# Reading a cyclotron mass from a broad absorption peak

A field sweep at fixed frequency $\nu$ seems to give the cyclotron mass $m_c$ directly: find the peak and set its field equal to $B_{res}\propto\nu m_c$. These model curves, for linearly polarised microwaves and carriers of one isotropic mass, show when that works.

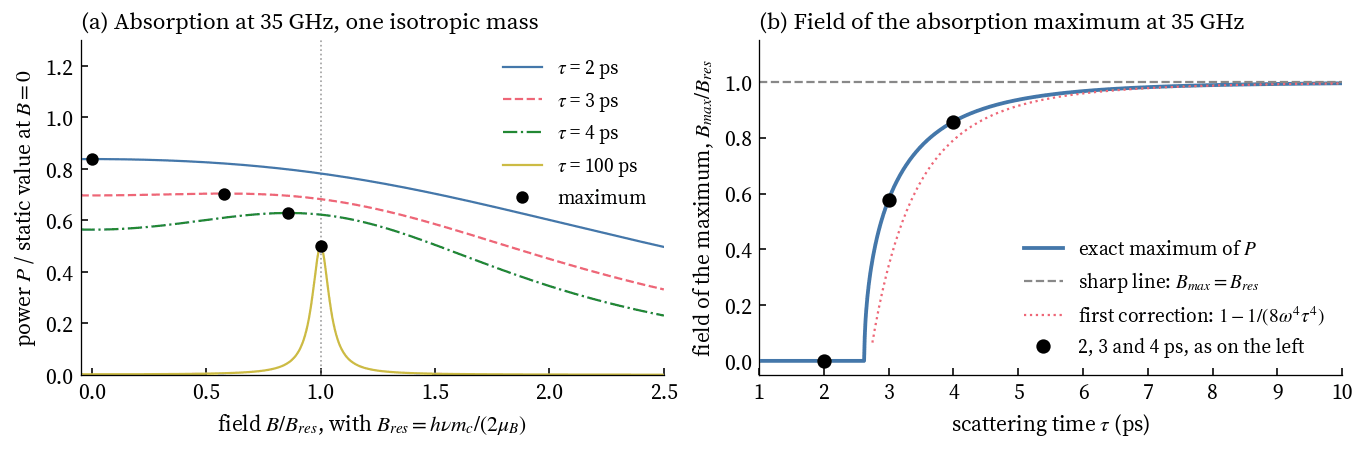

## First the axes, then the peak

In (a), the yellow peak looks the weakest. But each curve is divided by its own static absorption at $B=0$, which grows in proportion to the scattering time $\tau$ for equal carrier density and mass. To compare powers at the same microwave field, multiply height by $\tau$: about $0.50\times100=50$ for yellow against $0.63\times4\approx2.5$ for green. The "weakest" peak absorbs some 20 times more.

Now follow the black dots. They leave the dotted vertical line and move left as $\tau$ shrinks. Taking the salmon maximum, near 0.58, for the resonance would give a mass 42% too small. The blue maximum, at zero field, would give no mass at all.

The cause is a mirror image. Linear polarisation is the sum of two opposite circular ones, with resonances at $+B_{res}$ and $-B_{res}$. Each has half width $B_{res}/(\omega\tau)$, where $\omega=2\pi\nu$. When they are broad, the tail of the mirror line lifts the low-field side and pulls the maximum inwards.

## Then the correction

Panel (b) turns this shift into a correction, if $\tau$ is known independently. The solid curve leaves zero where the two lines stop merging, at $\omega\tau=1/\sqrt3$:

$$\tau=\frac{1}{\sqrt3\,(2\pi\times0.035\ \text{ps}^{-1})}\approx2.6\ \text{ps}.$$

Just above this threshold the curve is steep, so a small error in $\tau$ spoils the correction. The dotted approximation is no help there: at 3 ps it gives about 0.34 instead of 0.58.

Panel (b) also hides how flat the peak is. Return to the salmon curve in (a): its maximum rises only about 1% above its zero-field value, so noise could easily hide it.

Run time: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
